# How a resin-filled gap between silver particles responds to spacing, barrier height, area and heat

Two silver particles in a conductive adhesive face each other across 2 nm of epoxy at 293 K. I change one thing at a time: I widen the gap, lower the barrier, double the facing area, or warm the joint. Which way does the low-bias resistance move, and by what factor?

## The model

I treat each particle as a free-electron metal with an assumed Fermi energy $E_F$ = 5.5 eV, measured from the band bottom, and I hold the chemical potential at $E_F$ as the temperature $T$ changes. The resin is a rectangular barrier with abrupt edges, width $s$ and top $U=E_F+\phi$. Electrons have the free-electron mass $m$ in both metal and resin. They tunnel independently and elastically, keeping their momentum parallel to the faces. The whole voltage drops across the gap, and $R$ means $dV/dI$ at zero bias.

For the barrier height I take $\phi=W-\chi$. Here $W$ = 4.36 eV is the compiled work function of Ag(100) (Patra 2017), and $\chi$ = 2 eV is an assumed electron affinity of the resin, so $\phi$ = 2.36 eV. The particles are cubes of assumed edge $d$ = 1000 nm. Their facing area is $A=d^2$ and their centres are $L=d+s$ apart. All resistances and ratios below belong to this model.

## The resistance of the gap

Let $E$ be the energy of motion normal to the faces, $\tau(E)$ the transmission and $f$ the Fermi function. In the Landauer formula each transverse state contributes $2e^2/h$, spin included, times the transmission weighted by $-f'$. There are $2\pi mA/h^2$ transverse states per unit transverse energy. Integrating $-f'$ over that energy leaves $f(E)$, so

$$\frac1R=\frac{4\pi me^2A}{h^3}\int_0^\infty \tau(E)\,f(E)\,dE. \tag{1}$$

Matching the wave function and its slope at both edges gives, for $E<U$,

$$\tau(E)=\left[1+\frac{U^2\sinh^2\kappa s}{4E(U-E)}\right]^{-1},\qquad \kappa=\frac{\sqrt{2m(U-E)}}{\hbar}. \tag{2}$$

I define the exponent at the Fermi level, an energy scale and an edge factor:

$$b=\frac{4\pi s\sqrt{2m\phi}}{h},\qquad E_0=\frac{2\phi}{b},\qquad P=\frac{16E_F\phi}{(E_F+\phi)^2}.$$

For a thick barrier, $b\gg1$, equation (2) gives $\tau(E_F)=Pe^{-b}$. The slope of $2\kappa s$ with energy at $E_F$ is $-1/E_0$. Taking also $E_0\ll E_F$, I keep the prefactor at its Fermi-level value, write

$$\tau(E)\approx Pe^{-b}\,e^{(E-E_F)/E_0},$$

and extend the lower limit of (1) to $-\infty$. At zero temperature the integral is $Pe^{-b}E_0$, and the resistance is

$$R_0=\frac1P\,\frac{h^2s}{Ae^2\sqrt{2m\phi}}\exp\!\left[\frac{4\pi s\sqrt{2m\phi}}{h}\right]. \tag{3}$$

The factor $P$ comes from the matching at the abrupt edges. Using the bare exponential $\tau=e^{-2\kappa s}$ in place of (2) amounts to setting $P=1$.

For $k_BT$ well below $E_0$ I use the same form of $\tau$ with the thermal Fermi function. With $x=E-E_F$,

$$\int_{-\infty}^{\infty}\frac{e^{x/E_0}\,dx}{1+e^{x/k_BT}}=E_0\,\frac{y}{\sin y},\qquad y=\frac{\pi k_BT}{E_0},$$

and therefore

$$R=R_0\,\frac{\sin y}{y}. \tag{4}$$

At the starting point $b$ = 31.5, $P$ = 3.36, $E_0$ = 0.150 eV and $k_BT$ = 0.0252 eV. Equation (4) gives $R$ = 5.50 × 10¹¹ Ω.

## Predictions by reasoning

I use the scalings $b\propto s\sqrt\phi$ and $y\propto Ts/\sqrt\phi$. The logarithmic slope of $\sin y/y$ with respect to $y$ is $-\theta$, where $\theta=1-y\cot y$ = 0.0951.

**A wider gap.** The wave decays over a longer distance, and the energy window $E_0$ that carries the current narrows. Both raise the resistance. Differentiating (4),

$$S_s=\frac{\partial\ln R}{\partial\ln s}=b+1-\theta,$$

which is 32.4. Adding 0.1 nm should raise $\ln R$ by $S_s\,\delta s/s$ = 1.62. To first order in $\ln R$, the resistance doubles for an extra 0.0428 nm.

If the particles are rigid, a strain $\varepsilon$ of the centre spacing goes entirely into the gap: $\delta s=\varepsilon L$. The widening above then corresponds to a strain of 9.98 × 10⁻⁵, and the gauge factor $d\ln R/d\varepsilon=S_sL/s$ is 1.62 × 10⁴.

**A lower barrier.** Raising the resin's affinity by 0.1 eV lowers $\phi$ by the same amount. The decay slows, so I expect the resistance to fall. The exponent goes as $\sqrt\phi$, so the sensitivity should be roughly half that to the width. At fixed $E_F$,

$$S_\phi=\frac{\partial\ln R}{\partial\ln\phi}=\frac{b-1+\theta}{2}-\frac{E_F-\phi}{E_F+\phi},$$

where the last term comes from $P$. This gives $S_\phi$ = 14.9, and a predicted change in $\ln R$ of $S_\phi\,\delta\phi/\phi$ = −0.631.

**A larger face.** Doubling $A$ at fixed gap doubles the number of transverse states and leaves $\tau$ unchanged. The resistance halves.

**Warming with the geometry frozen.** Heat moves electrons from below $E_F$ to above it, where the transmission is higher, so the resistance falls. From (4), $\partial\ln R/\partial\ln T=-\theta$. A rise of $\Delta T$ = 10 K should change $\ln R$ by $-\theta\,\Delta T/T$ = −0.00325.

**Warming with expansion.** I now let the particles expand freely with the compiled coefficient of silver, $\alpha_{\rm Ag}$ = 18.9 ppm/K (Kaye and Laby, at 293 K). The centre spacing follows the surrounding joint, with coefficient $\alpha_J$. I hold both coefficients, $\phi$ and $E_F$ constant over the interval. The gap is the difference of two lengths, so

$$\delta s=(\alpha_JL-\alpha_{\rm Ag}d)\,\Delta T,$$

while the area grows by the factor $(1+\alpha_{\rm Ag}\Delta T)^2$. Adding the contributions of gap, area and Fermi function,

$$\frac{d\ln R}{dT}=S_s\,\frac{\alpha_JL-\alpha_{\rm Ag}d}{s}-2\alpha_{\rm Ag}-\frac{\theta}{T}. \tag{5}$$

The first term multiplies the expansion mismatch by about $S_sd/s$, so I expect it to set the sign in the two cases I try. With an assumed $\alpha_J$ = 30 ppm/K the gap opens by 0.112 nm, and $\ln R$ should rise by 1.80. With the centres clamped, $\alpha_J=0$, the silver grows into the gap and narrows it by 0.189 nm, and $\ln R$ should fall by 3.06.

## The calculation

For each change I compute the ratio of new to old resistance in three ways. The first exponentiates the predicted change in $\ln R$. The second evaluates (4) at the new parameters. The third integrates (1) numerically with the transmission (2), up to the barrier top.

Since $\tau\le1$, energies above the top add at most $k_BT\,e^{-\phi/k_BT}$ to the integral. At the starting point this is a fraction 5.4 × 10⁻²⁹ of it. The numerical starting resistance is 5.17 × 10¹¹ Ω, or 0.941 times the value from (4).

| Change | Prediction | Equation (4) | Integral (1) |
|---|---|---|---|
| Gap wider by 0.1 nm | 5.05 | 5.04 | 5.06 |
| Barrier lower by 0.1 eV | 0.532 | 0.529 | 0.528 |
| Area doubled | 1/2 | 1/2 | 1/2 |
| Warmer by 10 K, geometry frozen | 0.9968 | 0.9967 | 0.9970 |
| Warmer by 10 K, $\alpha_J$ = 30 ppm/K | 6.07 | 6.06 | 6.08 |
| Warmer by 10 K, centres clamped | 0.0467 | 0.0465 | 0.0462 |

Every predicted sign holds. The predicted ratios agree with those from (4) within 1%, and the ratios from (4) agree with the numerical ones within 1%. In both cases with expansion, the change in $\ln R$ is more than a hundred times that produced by warming at frozen geometry.

The last two rows have opposite signs of response, so some joint coefficient between them makes the temperature slope vanish. Setting (5) to zero gives

$$\alpha_J^*=\frac1L\left[\alpha_{\rm Ag}d+\frac{s}{S_s}\left(2\alpha_{\rm Ag}+\frac{\theta}{T}\right)\right],$$

which is 0.9992 times the coefficient of silver. At the starting point, the model gap gains resistance on warming when $\alpha_J>\alpha_J^*$ and loses resistance when $\alpha_J<\alpha_J^*$.

The three calculations fall on nearly the same straight line on a logarithmic scale, rising from 0.0465 with the centres clamped and crossing unity near $\alpha_J^*$ = 18.9 ppm/K. The plot shows the ratio of new to old resistance against $\alpha_J$ for a warming of 10 K from 293 K, with starting sizes $s$ = 2 nm and $d$ = 1000 nm and with $\phi$ held at 2.36 eV.

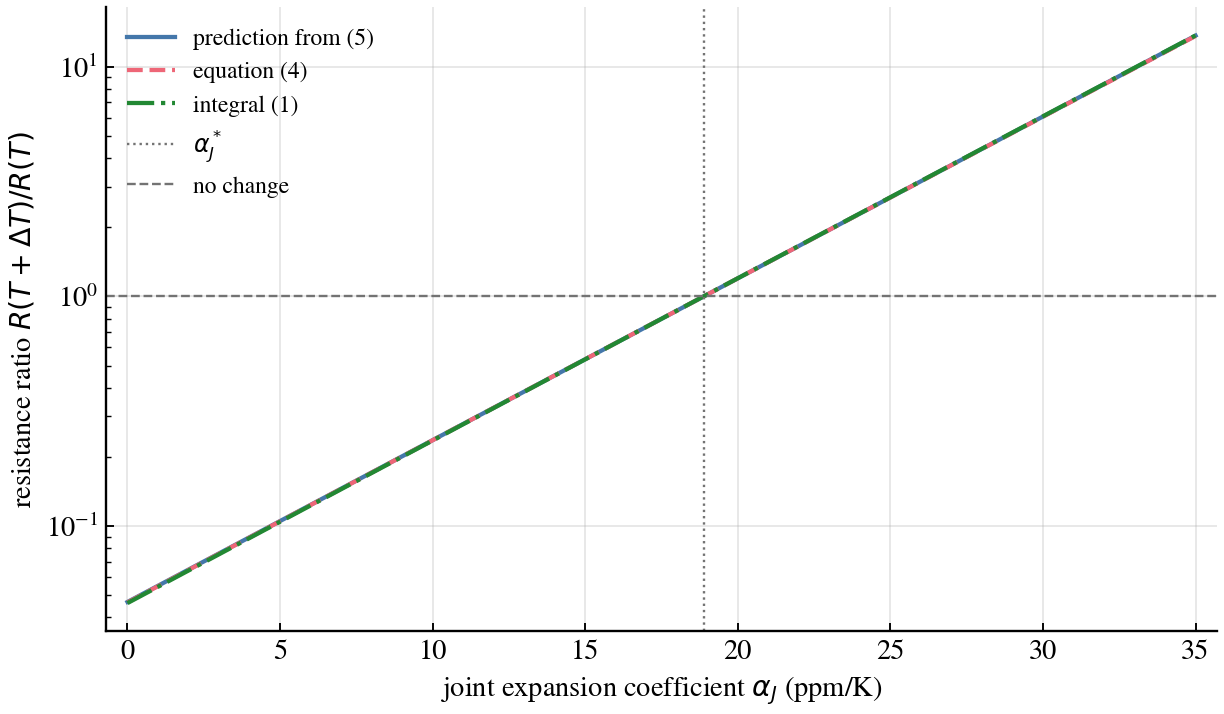

